# Lower bound on desorption when a temporary negative ion is pulled toward the surface

**Question**

I model NO on Pt(111) with one coordinate, the height of the molecule's centre of mass. Let $x$ be this height measured from the equilibrium height, positive away from the metal. The neutral molecule sits in a Morse well with depth $D$ and range parameter $a$. Its energy is zero far from the surface:

$$V(x)=D\left(e^{-2ax}-2e^{-ax}\right).$$

At time zero an electron attaches while the molecule is at rest at $x=0$. The temporary negative ion feels a constant force of magnitude $F$ toward the metal. It loses its electron at a constant rate $1/\tau$, and the neutral molecule continues from the same position with the same velocity. This is the Antoniewicz mechanism: inward motion as an ion, then rebound as a neutral.

Let $P$ be the probability that one attachment leads to desorption, and $m$ the mass of the molecule. How does one show that quenching after an inward shift of at least $\ln 2/a$ gives escape, and that therefore

$$P\ \ge\ \exp\left[-\frac{1}{\tau}\sqrt{\frac{2m\ln 2}{aF}}\,\right]?$$

I would like two independent derivations, and a statement of what each one assumes.

---

**Answer**

Write $s=-x\ge 0$ for the inward shift, and define

$$s_*=\frac{\ln 2}{a},\qquad t_*=\sqrt{\frac{2ms_*}{F}}=\sqrt{\frac{2m\ln 2}{aF}} .$$

The claim is then $P\ge e^{-t_*/\tau}$. The nuclear motion is classical, the metal is rigid, and $a$, $D$, $F$, $m$ and $\tau$ are positive. The first derivation uses energy and waiting time. The second uses a population balance in space and the solved trajectory of the neutral.

## Route 1: energy balance and waiting time

**Energy after quenching.** The ion starts at rest, so after a shift $s$ its kinetic energy equals the work $Fs$. Quenching keeps this kinetic energy and places the molecule at $x=-s$ on the Morse curve. Its total energy is then

$$E(s)=Fs+D\left(e^{2as}-2e^{as}\right).$$

At the two ends of the interval $0\le s\le s_*$,

$$E(0)=-D<0,\qquad E(s_*)=Fs_*+D(4-4)=Fs_*>0 .$$

The derivative is

$$\frac{dE}{ds}=F+2aD\,e^{as}\left(e^{as}-1\right)>0 .$$

So $E$ has one zero $s_c$, and $0<s_c<s_*$. The energy is negative for $s<s_c$ and positive for $s>s_c$.

The sign change of $E(s)$ before $s_*$ is plotted for well depths $D$ of 0.6, 1.2 and 2.4 eV, with assumed values $a$ = 2 Å⁻¹ and $F$ = 0.8 eV/Å held fixed. Each curve crosses zero at its own $s_c$, which lies closer to $s_*$ for a deeper well. At $s_*$ all three meet at the same positive energy $Fs_*$, whatever the depth.

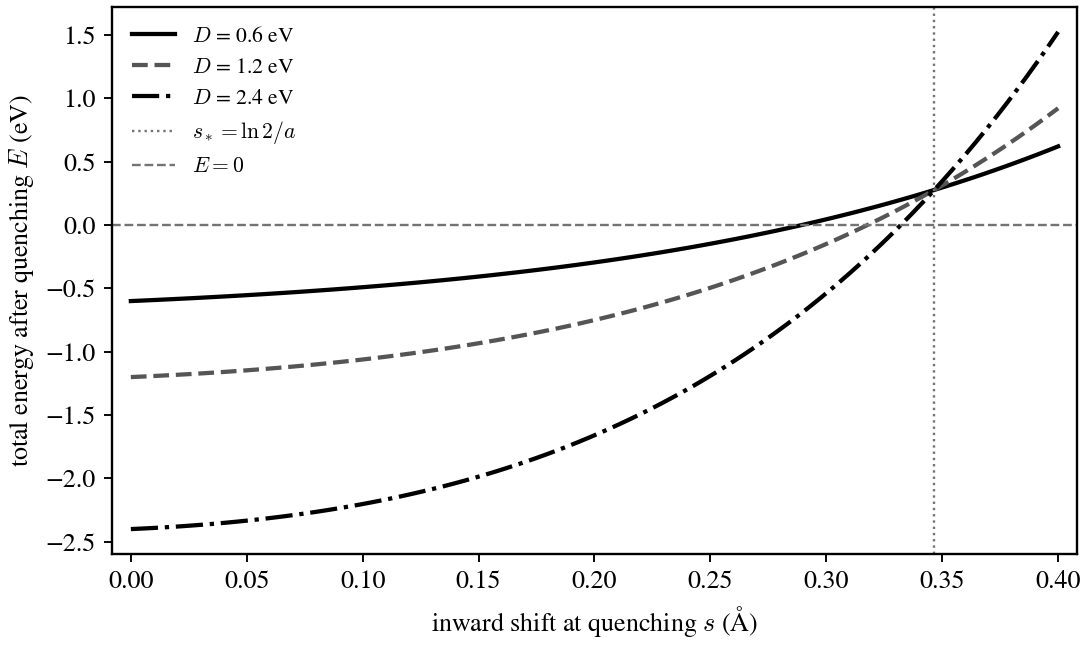

**Positive energy means escape.** The quenched molecule first moves inward. For $x<0$ the Morse curve falls steadily from $+\infty$ to $-D$ as $x$ increases. The molecule therefore stops at the one point where $V=E$. The force there is nonzero and outward, so it turns back. Outside that point $V<E$, so no second turning point exists. Once $x\ge -s_*$, we have $V\le 0$ and the outward speed is at least $\sqrt{2E/m}$. The molecule reaches every distance.

For $E<0$ it cannot escape, because $V$ tends to zero far away and would exceed $E$ there. Hence a shift beyond $s_c$ is necessary and sufficient for escape, apart from the single value $s=s_c$, which has probability zero. Every shift of at least $s_*$ lies beyond $s_c$.

**From shift to time.** Under constant force $s(t)=Ft^2/(2m)$, which increases with time. The threshold shift is reached at

$$t_c=\sqrt{\frac{2ms_c}{F}}<t_* .$$

A constant decay rate gives the probability density $e^{-t/\tau}/\tau$ for the quenching time, so

$$P=\int_{t_c}^{\infty}\frac{e^{-t/\tau}}{\tau}\,dt=e^{-t_c/\tau}>e^{-t_*/\tau}.$$

This proves the bound.

## Route 2: population balance and the solved trajectory

This route does not use the threshold $s_c$. It counts the ions that pass $s_*$, and then solves the motion of each neutral formed beyond that point.

**How many ions pass $s_*$.** Let independent ions be created at rest at $s=0$ at a steady rate $J_0$. Let $J(s)$ be the number passing shift $s$ per unit time, and $v(s)$ their inward speed. Newton's law gives

$$v\frac{dv}{ds}=\frac{F}{m}\quad\Rightarrow\quad v(s)=\sqrt{\frac{2Fs}{m}} .$$

The number of ions per unit length is $J/v$, and each decays at the rate $1/\tau$. In the steady state

$$\frac{dJ}{ds}=-\frac{J}{v\tau}.$$

Separating the variables and integrating from the start gives

$$\ln\frac{J(s)}{J_0}=-\frac{1}{\tau}\int_0^s\sqrt{\frac{m}{2Fs'}}\,ds'=-\frac{1}{\tau}\sqrt{\frac{2ms}{F}} .$$

The fraction that passes $s_*$ is $J(s_*)/J_0=e^{-t_*/\tau}$. Since $J(s)\to 0$ as $s\to\infty$, all of these ions are quenched at some deeper point. It remains to show that each of them desorbs.

**Equation of motion of the neutral.** Put $u=e^{ax}$ and $b=2a^2D/m$. Dots denote time derivatives. Newton's law on the Morse curve reads

$$\ddot x=\frac{b}{a}\left(\frac{1}{u^2}-\frac{1}{u}\right).$$

Consider the quantity

$$k=a^2\dot x^2+b\left(\frac{1}{u^2}-\frac{2}{u}\right).$$

With $\dot u=a\dot x\,u$, its time derivative is

$$\dot k=2a^2\dot x\,\ddot x-2ab\,\dot x\left(\frac{1}{u^2}-\frac{1}{u}\right)=0 ,$$

so $k$ is constant. Differentiating $\dot u=a\dot x\,u$ once more gives

$$\ddot u=a\ddot x\,u+a^2\dot x^2u=b\left(\frac1u-1\right)+a^2\dot x^2u=ku+b .$$

The nonlinear Morse motion has become a linear equation for $u$.

**Sign of $k$.** Let quenching occur at shift $s\ge s_*$ with inward speed $v_0>0$. Then $u_0=e^{-as}\le\tfrac12$, and

$$k=a^2v_0^2+\frac{b\,(1-2u_0)}{u_0^2}\ \ge\ a^2v_0^2>0 .$$

The value $\ln 2$ enters here: $1-2u_0$ is non-negative when $as\ge\ln 2$.

**Solution.** With time counted from quenching,

$$u(t)=-\frac bk+A\,e^{\sqrt k\,t}+B\,e^{-\sqrt k\,t},$$

$$A=\frac12\left(u_0+\frac bk-\frac{av_0u_0}{\sqrt k}\right),\qquad B=\frac12\left(u_0+\frac bk+\frac{av_0u_0}{\sqrt k}\right).$$

The expression for $k$ gives $a^2v_0^2u_0^2=ku_0^2+2bu_0-b$. Therefore

$$4AB=\left(u_0+\frac bk\right)^2-\frac{a^2v_0^2u_0^2}{k}=\frac{b^2}{k^2}+\frac bk>0 .$$

Since $B>0$, also $A>0$. The sum of the two exponential terms is at least $2\sqrt{AB}$, which is larger than $b/k$. So $u$ stays positive and $x=\ln u/a$ is defined at all times. At late times the growing exponential dominates, and

$$\dot x\to\frac{\sqrt k}{a}\ge v_0>0 .$$

The molecule leaves with at least the speed it had when it was quenched. Every ion that passes $s_*$ thus leads to desorption, and

$$P\ge\frac{J(s_*)}{J_0}=\exp\left[-\frac1\tau\sqrt{\frac{2m\ln 2}{aF}}\,\right].$$

## Why the bound does not contain $D$

Set $y=as_c$ and $\varphi=F/(aD)$. The threshold condition $E(s_c)=0$ becomes

$$e^{y}\left(2-e^{y}\right)=\varphi y .$$

Here $0<y<\ln 2$, so $e^y>1$ and $2-e^y>0$. It follows that $2-e^y<\varphi y<\varphi\ln 2$. For $\varphi\ln 2<1$ this gives

$$\ln\left(2-\varphi\ln 2\right)<y<\ln 2 ,$$

and with $t_c=\sqrt{2my/(aF)}$,

$$e^{-t_*/\tau}<P<\exp\left[-\frac1\tau\sqrt{\frac{2m\ln(2-\varphi\ln 2)}{aF}}\,\right].$$

As $D\to\infty$ with the other parameters fixed, $\varphi\to0$ and both sides meet. No larger lower bound that is free of $D$ can therefore hold for every well depth.

## Numbers for the model

The mass of NO is 30.006 amu. The other inputs are assumed parameters: $a$ = 2 Å⁻¹, $D$ = 1.2 eV, $F$ = 0.8 eV/Å and $\tau$ = 10 fs. The results belong to this model and are not measured properties of NO on Pt(111).

| Quantity | Value |
|---|---|
| sufficient shift $s_*$ | 0.347 Å |
| threshold shift $s_c$ | 0.318 Å |
| time $t_*$ to reach $s_*$ | 51.9 fs |
| time $t_c$ to reach $s_c$ | 49.7 fs |
| lower bound on $P$ | 0.00557 |
| $P$ from the threshold | 0.00694 |
| upper bound on $P$ | 0.00902 |

A molecule quenched exactly at $s_*$ has $V=0$ and $E=Fs_*$ = 0.277 eV. It leaves with the speed $\sqrt{2Fs_*/m}$ = 1340 m/s, which is also its inward speed at quenching.

## What each route assumes

**Both routes** assume classical motion in one coordinate, a start at rest at the Morse minimum, and a constant inward force until quenching. Quenching preserves position and velocity. Afterwards the neutral moves without friction, exchanges no energy with the metal or with its own internal motion, and is not excited again.

**Route 1** assumes energy conservation and a known distribution of quenching times.

- For the bound, it needs these features of the neutral's potential: a fall from $+\infty$ to zero at $x=-s_*$ with nonzero slope, and no positive values farther out. Another potential with these features obeys the same argument with its own $s_*$.
- The exponential law enters in the last step. If the probability of surviving as an ion to time $t$ is $S(t)$, independent of the path and tending to zero at late times, the same steps give $P\ge S(t_*)$.

**Route 2** assumes independent ions and a decay rate that can be assigned at each position.

- It uses the Morse form in full, because that form makes the equation for $u$ linear. The constant $k$ equals $2a^2E/m$, so its sign agrees with the energy criterion of Route 1.
- The balance also covers a rate $1/\tau(s)$ that varies with shift. If all ions are eventually quenched, the bound becomes

$$P\ge\exp\left[-\int_0^{s_*}\frac{ds}{\tau(s)\,v(s)}\right].$$

For constant $\tau$ this integral is $t_*/\tau$, and the two routes give the same bound.